# Reduced pair expansion and the MCHF radial equations

## 1. Conventions and result

Two electrons move in the field of a fixed point nucleus of charge $Z$. In atomic units (bohr, hartree) the nonrelativistic Hamiltonian is

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\tfrac12\nabla^2-\frac Zr .$$

An orbital is written $\phi_{am}=P_a(r)Y_{l_am}(\Omega)/r$, with $a=(n_a,l_a)$ and Condon–Shortley phases. The radial functions are real, vanish at the origin and at infinity, and have finite kinetic energy. The notation $b\sim a$ means $l_b=l_a$ and includes $b=a$. For such pairs $\int P_aP_b\,dr=\delta_{ab}$, and we define

$$h_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr,\qquad I_{ab}=I_{ba}=\int P_a\,h_{l_a}P_b\,dr .$$

Radial integrals run from zero to infinity. Let $x$ be the cosine of the angle between the two position vectors, $\mathcal P_k$ a Legendre polynomial, and $r_<$, $r_>$ the smaller and larger of two radii. The multipole expansion

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}\,\mathcal P_k(x)\tag{1}$$

leads to the radial quantities

$$Y^k(ab;r)=r\int\frac{r_<^k}{r_>^{k+1}}P_a(s)P_b(s)\,ds,\qquad G^k(ab)=\int P_aP_b\frac{Y^k(ab;r)}r\,dr .\tag{2}$$

A $^1S$ state is the spin singlet times a spatial function $\Psi$ that is symmetric under exchange and invariant under rotations. Since $H$ is real, we take $\Psi$ real. By the triangle rule, two orbital momenta that couple to zero are equal. The Clebsch–Gordan coefficients and the addition theorem give the normalised angular function

$$\Theta_l=\sum_m\frac{(-1)^{l-m}}{\sqrt{2l+1}}Y_{lm}(\Omega_1)Y_{l,-m}(\Omega_2)=(-1)^l\frac{\sqrt{2l+1}}{4\pi}\mathcal P_l(x).\tag{3}$$

The spatial part of the configuration $|a^2\,{}^1S\rangle$ is $\Phi_a=P_a(r_1)P_a(r_2)\Theta_{l_a}/(r_1r_2)$. These functions are orthonormal.

**Result.** An orthogonal transformation among orbitals of the same $l$ brings a normalised $^1S$ pair function to the reduced form

$$\Psi=\sum_a c_a\Phi_a,\qquad\sum_a c_a^2=1 .\tag{4}$$

The energy is stationary when the orbitals satisfy the multiconfiguration Hartree–Fock (MCHF) equations

$$c_a^2h_{l_a}P_a+c_a\sum_{b,k}c_bA^k_{ab}\frac{Y^k(ab;r)}rP_b=\sum_{b\sim a}\varepsilon_{ab}P_b\tag{5}$$

and the coefficients satisfy the secular equation

$$\sum_bH_{ab}c_b=Ec_a,\qquad H_{ab}=2I_{aa}\delta_{ab}+\sum_kA^k_{ab}G^k(ab).\tag{6}$$

The angular factor is

$$A^k_{ab}=(-1)^{l_a+l_b}\sqrt{(2l_a+1)(2l_b+1)}\,(w^k_{ab})^2,\qquad w^k_{ab}=\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}.\tag{7}$$

The $3j$ symbol vanishes unless $|l_a-l_b|\le k\le l_a+l_b$ and $l_a+k+l_b$ is even. The sum on the left of (5) runs over all orbitals, that on the right over those of the same $l$. If the coefficients belonging to each $l$ are distinct, the multipliers are

$$\varepsilon_{ab}=Ec_a^2\,\delta_{ab}-c_ac_bI_{ab}.\tag{8}$$

## 2. First derivation: matrix reduction and variation

### Removing the mixed configurations

For each of finitely many $l$, choose $N_l$ orthonormal radial functions $\chi_{il}$. Since $\Theta_l$ is symmetric under exchange, the radial factor of a singlet is symmetric too. The available radial factors are $\chi_{il}(r_1)\chi_{il}(r_2)$ and, for $i<j$,

$$\frac1{\sqrt2}\left[\chi_{il}(r_1)\chi_{jl}(r_2)+\chi_{jl}(r_1)\chi_{il}(r_2)\right].$$

Give these configurations the coefficients $d^l_{ii}$ and $d^l_{ij}$, and set $D^l_{ii}=d^l_{ii}$ and $D^l_{ij}=D^l_{ji}=d^l_{ij}/\sqrt2$. The complete expansion in this orbital set is then

$$\Psi=\sum_l\frac{\Theta_l}{r_1r_2}\sum_{i,j}D^l_{ij}\,\chi_{il}(r_1)\chi_{jl}(r_2).\tag{9}$$

Each $D^l$ is a real symmetric matrix. By the spectral theorem there is an orthogonal matrix $O^l$ such that $D^l_{ij}=\sum_aO^l_{ia}c_aO^l_{ja}$, with real eigenvalues $c_a$. Reversing one column if necessary makes $O^l$ a proper rotation. Define new radial functions

$$P_a=\sum_i\chi_{il}O^l_{ia}.$$

They are orthonormal because $O^l$ is orthogonal, and the inner sum of (9) becomes $\sum_ac_aP_a(r_1)P_a(r_2)$. This is (4).

For each $l$ the number of configurations has fallen from $N_l(N_l+1)/2$ to $N_l$. The difference, $N_l(N_l-1)/2$, is the number of parameters in the rotation. The function $\Psi$ has not changed, so with freely variable orbitals the forms (4) and (9) describe the same set of trial functions.

### The energy

A one-electron operator acts on one factor of $\Phi_b$ and leaves the overlap of the other. Its matrix element between $\Phi_a$ and $\Phi_b$ vanishes by angular orthogonality if $l_a\ne l_b$, and by radial orthogonality if $b\sim a$ with $b\ne a$. Hence

$$\langle\Phi_a|h(1)+h(2)|\Phi_b\rangle=2I_{aa}\delta_{ab}.$$

In the repulsion each electron carries the radial product $P_aP_b$, so the term $k$ of (1) gives $G^k(ab)$ times an angular element. To find that element, write $\mathcal P_k(x)=C^{(k)}(1)\cdot C^{(k)}(2)$, where $C^{(k)}_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. Racah's formula for a scalar product of tensors acting on different particles gives, at total angular momentum zero,

$$\langle\Theta_{l_a}|\mathcal P_k|\Theta_{l_b}\rangle=(-1)^{l_a+l_b}\begin{Bmatrix}0&l_a&l_a\\k&l_b&l_b\end{Bmatrix}\langle l_a\|C^{(k)}\|l_b\rangle^2 .$$

In the $3j$ convention for the Wigner–Eckart theorem, and for $k$ within the triangle rule, the factors are

$$\langle l_a\|C^{(k)}\|l_b\rangle=(-1)^{l_a}\sqrt{(2l_a+1)(2l_b+1)}\,w^k_{ab},$$

$$\begin{Bmatrix}0&l_a&l_a\\k&l_b&l_b\end{Bmatrix}=\frac{(-1)^{l_a+l_b+k}}{\sqrt{(2l_a+1)(2l_b+1)}}.$$

The phase of the $6j$ symbol is positive whenever $w^k_{ab}\ne0$, and the product is $A^k_{ab}$ of (7). The Hamiltonian matrix is therefore the one in (6), and the energy is

$$\mathcal E=2\sum_ac_a^2I_{aa}+\sum_{a,b,k}c_ac_bA^k_{ab}G^k(ab).\tag{10}$$

### The variation

We impose normalisation and radial orthonormality with Lagrange multipliers:

$$\mathcal L=\mathcal E-E\Big(\sum_ac_a^2-1\Big)-2\sum_a\sum_{b\sim a}\varepsilon_{ab}\Big(\int P_aP_b\,dr-\delta_{ab}\Big).$$

The pairs $(a,b)$ and $(b,a)$ express one and the same constraint, so we take $\varepsilon_{ab}=\varepsilon_{ba}$. Setting $\partial\mathcal L/\partial c_a=0$ gives (6). Multiplying (6) by $c_a$ and summing shows that $E=\mathcal E$.

Now change one radial function by $\delta P_a$. The operator $h_l$ and the kernel in (2) are symmetric, so to first order

$$\delta I_{aa}=2\int\delta P_a\,h_{l_a}P_a\,dr,\qquad\delta G^k(aa)=4\int\delta P_a\frac{Y^k(aa;r)}rP_a\,dr,$$

$$\delta G^k(ab)=2\int\delta P_a\frac{Y^k(ab;r)}rP_b\,dr\qquad(b\ne a).$$

In (10) the integral $G^k(aa)$ occurs once, whereas $G^k(ab)$ with $b\ne a$ occurs twice, as $(a,b)$ and as $(b,a)$. Every contribution thus acquires the same factor 4. With $L_a(r)$ denoting the left side of (5),

$$\delta\mathcal E=4\int\delta P_a\,L_a\,dr .\tag{11}$$

The constraint term contributes $-4\sum_{b\sim a}\varepsilon_{ab}\int\delta P_aP_b\,dr$. Since $\delta P_a$ is arbitrary, $\delta\mathcal L=0$ gives (5). The coefficients enter (5) and the orbitals enter (6), so the two must be solved together.

### The multipliers

Project (5) on an orbital $P_b$ with $b\sim a$:

$$\varepsilon_{ab}=c_a^2I_{ab}+c_aW_{ab},\qquad W_{ab}=\sum_{d,k}c_dA^k_{ad}\int P_bP_d\frac{Y^k(ad;r)}r\,dr .$$

Here $W_{ab}=W_{ba}$, because $A^k_{ad}=A^k_{bd}$ and the double integral is symmetric in its two densities. For $b=a$, the secular equation reads $2c_aI_{aa}+W_{aa}=Ec_a$, and so $\varepsilon_{aa}=c_a^2(E-I_{aa})$. For $b\ne a$, the symmetry of the multipliers requires

$$(c_a-c_b)\left[(c_a+c_b)I_{ab}+W_{ab}\right]=0 .\tag{12}$$

If $c_a\ne c_b$, the bracket vanishes, and eliminating $W_{ab}$ gives $\varepsilon_{ab}=-c_ac_bI_{ab}$. This proves (8).

The bracket in (12) is the matrix element of $H$ between $\Psi$ and $P_a(r_1)P_b(r_2)\Theta_{l_a}/(r_1r_2)$. Stationarity under orbital rotations therefore makes the removed configurations decouple from $\Psi$.

## 3. Second derivation: the Schrödinger equation for a kernel

### The wave function as an integral operator

This route uses neither an energy functional nor multipliers. Let $\Psi$ be a real, normalised $^1S$ solution of $H\Psi=E\Psi$, and define an operator on one-electron functions by

$$(K\phi)(\mathbf r_1)=\int\Psi(\mathbf r_1,\mathbf r_2)\,\phi(\mathbf r_2)\,d^3r_2 .$$

The kernel is real, symmetric and square integrable. By the Hilbert–Schmidt theorem, $K$ has orthonormal eigenfunctions with real eigenvalues, and the kernel equals its eigenfunction expansion in the mean.

Rotational invariance makes $\Psi$ a function of $r_1$, $r_2$ and $x$, which can be expanded in Legendre polynomials. The addition theorem implies

$$\int\mathcal P_L(x)\,Y_{lm}(\Omega_2)\,d\Omega_2=\frac{4\pi}{2l+1}\,\delta_{Ll}\,Y_{lm}(\Omega_1).\tag{13}$$

Thus $K$ preserves $l$ and $m$, and acts on the radial function through a real symmetric kernel that is independent of $m$. Its eigenfunctions can be taken in the form $\phi_{am}$, with real $P_a$ and with an eigenvalue $\lambda_a$ common to all $m$. Keeping the nonzero eigenvalues,

$$\Psi=\sum_a\lambda_a\sum_m\phi_{am}(\mathbf r_1)\,\phi^*_{am}(\mathbf r_2).\tag{14}$$

The sum of the harmonics over $m$ is $(2l_a+1)\mathcal P_{l_a}(x)/4\pi$. Comparison with (3) turns (14) into (4), with

$$c_a=(-1)^{l_a}\sqrt{2l_a+1}\,\lambda_a .\tag{15}$$

For each $l$, the $P_a$ together with a basis of the null space form a complete real orthonormal set. They are therefore related to any other such set by an orthogonal transformation.

The spin-summed one-electron density matrix is twice the operator $K^2$. The $\phi_{am}$ are its eigenfunctions, the natural orbitals, and the subshell $a$ holds $2(2l_a+1)\lambda_a^2=2c_a^2$ electrons.

### Integrating out one electron

Multiply the Schrödinger equation by $\phi_{am}(\mathbf r_2)$ and integrate over the second electron:

$$\int\left[(H-E)\Psi\right](\mathbf r_1,\mathbf r_2)\,\phi_{am}(\mathbf r_2)\,d^3r_2=0 .\tag{16}$$

There are four terms. The energy term is $-E\lambda_a\phi_{am}$. The operator $h(1)$ can be taken outside the integral and gives $\lambda_ah\phi_{am}$. The operator $h(2)$ is self-adjoint and can be moved onto the orbital. Since it preserves $l$ and $m$, it gives

$$K(h\phi_{am})=\sum_{b\sim a}\lambda_bI_{ab}\,\phi_{bm}.$$

The fourth term is the repulsion. By Hardy's inequality, $\phi_{am}(\mathbf r_2)/r_{12}$ is square integrable in $\mathbf r_2$ for an orbital of finite kinetic energy, so (14) may be integrated term by term. Inserting (1) and doing the radial integral with (2), we obtain

$$\sum_{b,k}\lambda_b\frac{P_b(r_1)}{r_1}\frac{Y^k(ab;r_1)}{r_1}\,\frac{2l_b+1}{4\pi}\int\mathcal P_{l_b}(x)\mathcal P_k(x)Y_{l_am}(\Omega_2)\,d\Omega_2 .$$

The product of two Legendre polynomials has the expansion

$$\mathcal P_k\mathcal P_{l_b}=\sum_L(2L+1)\begin{pmatrix}L&k&l_b\\0&0&0\end{pmatrix}^2\mathcal P_L .$$

Equation (13) selects $L=l_a$ and cancels the factor $2L+1$. The angular integral is therefore $4\pi(w^k_{ab})^2Y_{l_am}(\Omega_1)$.

All four terms now contain $Y_{l_am}(\Omega_1)/r_1$. Removing this factor leaves

$$\lambda_ah_{l_a}P_a+\sum_{b,k}(2l_b+1)\lambda_b(w^k_{ab})^2\frac{Y^k(ab;r)}rP_b=E\lambda_aP_a-\sum_{b\sim a}\lambda_bI_{ab}P_b .\tag{17}$$

Multiply by $(2l_a+1)\lambda_a$. From (15),

$$(2l_a+1)(2l_b+1)\lambda_a\lambda_b=(-1)^{l_a+l_b}\sqrt{(2l_a+1)(2l_b+1)}\,c_ac_b,$$

and for $b\sim a$ we have $(2l_a+1)\lambda_a\lambda_b=c_ac_b$. The left side of (17) becomes that of (5), with the angular factor (7). The right side becomes $\sum_{b\sim a}\varepsilon_{ab}P_b$, with $\varepsilon_{ab}$ given by (8). In this route the off-diagonal terms come from the one-electron energy of the electron that was integrated out, and their symmetry follows from that of $I_{ab}$.

Finally, multiply (5) by $P_a$, integrate, and divide by $c_a$:

$$c_aI_{aa}+\sum_{b,k}c_bA^k_{ab}G^k(ab)=c_a(E-I_{aa}).$$

This is the secular equation (6).

### A finite number of orbitals

So far the sums include every natural orbital of the eigenfunction. For a finite expansion of the form (4), with all $c_a\ne0$, we replace the Schrödinger equation by the requirement that (16) hold for each retained orbital and every $\mathbf r_1$. The steps after (16) used nothing but (16) and the form (14). They therefore give (5) to (8) again, with finite sums.

This closure makes the energy stationary. Both $\Psi$ and any first-order change $\delta\Psi$ within the form (4) are sums of products in which at least one factor is a retained orbital. The residual $(H-E)\Psi$ is symmetric under exchange, so (16) makes it orthogonal to all such products. Hence $E=\langle\Psi|H|\Psi\rangle$ and $\langle\delta\Psi|H-E|\Psi\rangle=0$.

Conversely, a stationary point of Section 2 whose coefficients are nonzero, and distinct within each $l$, obeys (8). Dividing (5) by $(2l_a+1)\lambda_a$ then returns (17), which is (16). Under these conditions the two routes have the same solutions.

## 4. H⁻ with the configurations $1s^2$, $2s^2$ and $2p^2$

Set $Z=1$ and let $a=1,2,3$ stand for $1s$, $2s$, $2p$. Equation (7) gives $A^0=1$ between two $s$ orbitals, $A^1_{13}=A^1_{23}=-1/\sqrt3$, $A^0_{33}=1$ and $A^2_{33}=2/5$. With $Y^k_{ab}=Y^k(ab;r)$, the radial equations are

$$c_1^2h_0P_1+\frac{c_1}r\Big[c_1Y^0_{11}P_1+c_2Y^0_{12}P_2-\frac{c_3}{\sqrt3}Y^1_{13}P_3\Big]=\varepsilon_{11}P_1+\varepsilon_{12}P_2,$$

$$c_2^2h_0P_2+\frac{c_2}r\Big[c_1Y^0_{12}P_1+c_2Y^0_{22}P_2-\frac{c_3}{\sqrt3}Y^1_{23}P_3\Big]=\varepsilon_{12}P_1+\varepsilon_{22}P_2,$$

$$c_3^2h_1P_3+\frac{c_3}r\Big[c_3\big(Y^0_{33}+\tfrac25Y^2_{33}\big)P_3-\frac{c_1Y^1_{13}P_1+c_2Y^1_{23}P_2}{\sqrt3}\Big]=\varepsilon_{33}P_3 .$$

For a numerical model, confine the $s$ orbitals to the span of $re^{-\zeta_1r}$ and $re^{-\zeta_2r}$, and take $P_3\propto r^2e^{-\zeta_3r}$. The exponents are assumed parameters: $\zeta_1$ = 1, $\zeta_2$ = 0.3 and $\zeta_3$ = 0.9 inverse bohr. With the variations confined to these spaces, (11) gives the projections of the radial equations on the orbitals. The proof of (8) in Section 2 used just these projections, so (8) still holds.

Let $\chi_1$ be the first $s$ function, normalised, and $\chi_2$ the normalised combination orthogonal to it, both positive at large $r$. The expansion (9) has four configurations. Its lowest energy is -0.52382 hartree, and the $s$ block has $D_{11}$ = 0.7355, $D_{12}$ = 0.4718 and $D_{22}$ = -0.0137. This block is diagonalised by

$$P_1=\chi_1\cos\theta+\chi_2\sin\theta,\qquad P_2=-\chi_1\sin\theta+\chi_2\cos\theta,\qquad\tan2\theta=\frac{2D_{12}}{D_{11}-D_{22}},$$

with $\theta$ = 25.8°. In the rotated orbitals, the three-configuration equation (6) gives the same energy, $E$ = -0.52382 hartree. Deleting the mixed configuration without rotating gives instead -0.39382 hartree.

The table compares the diagonal multipliers found by integrating the left sides of the radial equations with those from (8). Energies are in hartree.

| Orbital | $c_a$ | $I_{aa}$ | $\int P_aL_a\,dr$ | $c_a^2(E-I_{aa})$ |
|---|---|---|---|---|
| $1s$ | 0.9633 | -0.4278 | -0.08908 | -0.08908 |
| $2s$ | -0.2415 | -0.1906 | -0.01944 | -0.01944 |
| $2p$ | 0.1169 | -0.0450 | -0.00654 | -0.00654 |

The off-diagonal projections $\int P_2L_1\,dr$ = 0.03477 and $\int P_1L_2\,dr$ = 0.03477 both equal $-c_1c_2I_{12}$ = 0.03477 hartree.

A change of $\zeta_3$ leads out of the model space. Equation (11) gives $\partial\mathcal E/\partial\zeta_3$ = -0.00505 in atomic units. Since this is not zero, the model orbitals do not solve (5) at every $r$, and freeing them lowers the energy further.

With the rotated orbitals held fixed, $1s^2$ alone has the energy -0.48487 hartree, above the threshold $-1/2$ of a hydrogen atom and a free electron at rest. Adding $2s^2$ gives -0.51249 hartree, below the threshold. Adding $2p^2$ brings the model's binding energy to 0.648 eV.

Removing the mixed configuration costs no energy only if the $s$ orbitals are rotated through the right angle. The figure shows the lowest energy with one, two and three configurations of the form (4) as $\theta$ is varied, with the exponents fixed at $\zeta_1$ = 1, $\zeta_2$ = 0.3 and $\zeta_3$ = 0.9 inverse bohr. The $1s^2$ energy stays above the threshold, while the three-configuration energy falls from -0.39382 hartree at $\theta=0$ to a minimum at $\theta$ = 25.8°, where the $s$ block is diagonal and the curve touches the four-configuration value, -0.52382 hartree.

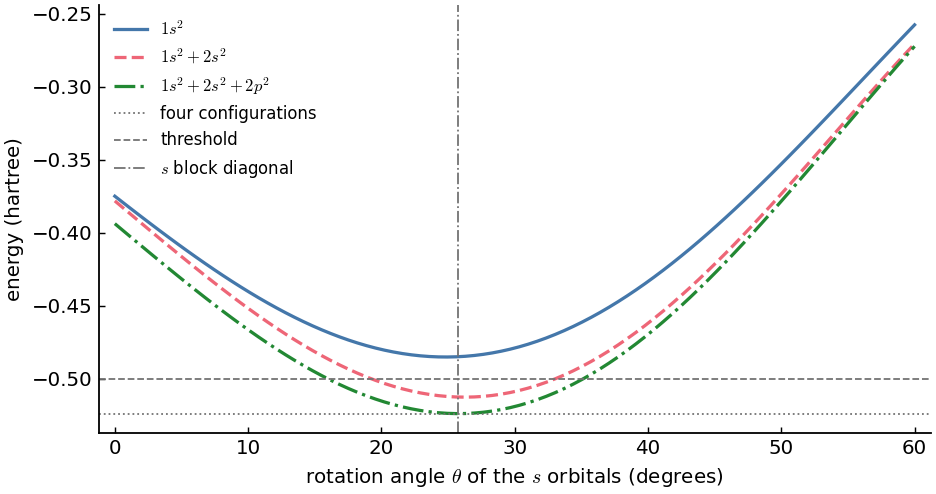

## 5. What each route assumes

**Both routes** use the spin-free Hamiltonian of Section 1 and a $^1S$ state of two electrons. Having two electrons makes the expansion coefficients a matrix, or the wave function a kernel. Zero orbital angular momentum separates this matrix into blocks of one $l$, and the singlet makes each block symmetric. For a $^3S$ state the blocks are antisymmetric. Their diagonal elements then vanish in every basis, and the form (4) does not exist.

**The variational route** assumes a finite number of orbitals for each $l$, orthonormality within each $l$, and the existence of a stationary point. It does not assume that $H$ has a bound state. By the Rayleigh–Ritz principle, (10) is an upper bound to the bottom of the $^1S$ spectrum for any admissible orbitals, whether or not they solve (5).

Equations (5) and (6) need no condition on the coefficients, but the off-diagonal part of (8) needs $c_a\ne c_b$. If the two are equal, rotating $P_a$ into $P_b$ leaves $\Psi$ unchanged and (12) is empty. If $c_a=0$, the orbital drops out of $\Psi$ and the variation does not determine it.

**The kernel route** assumes a normalisable eigenfunction in the domain of $H$, which need not be the lowest one. It uses the Hilbert–Schmidt theorem in place of matrix diagonalisation, and Legendre polynomials in place of Racah algebra. It gives (8) for equal coefficients too, and identifies the orbitals of the untruncated equations as the natural orbitals of the eigenfunction.

For a finite expansion it needs the closure (16) as a further premise. The resulting orbitals are the natural orbitals of that finite expansion. They need not coincide with the leading orbitals of the eigenfunction, because the sums over $b$ in (5) have been cut.

For H⁻ the first route supplies the premise of the second. By the Hunziker–van Winter–Zhislin theorem, the continuum of $H$ begins at $-Z^2/2$. The trial energy of Section 4 lies below this value for $Z=1$, so $H$ has a normalisable $^1S$ eigenfunction to which the kernel derivation applies.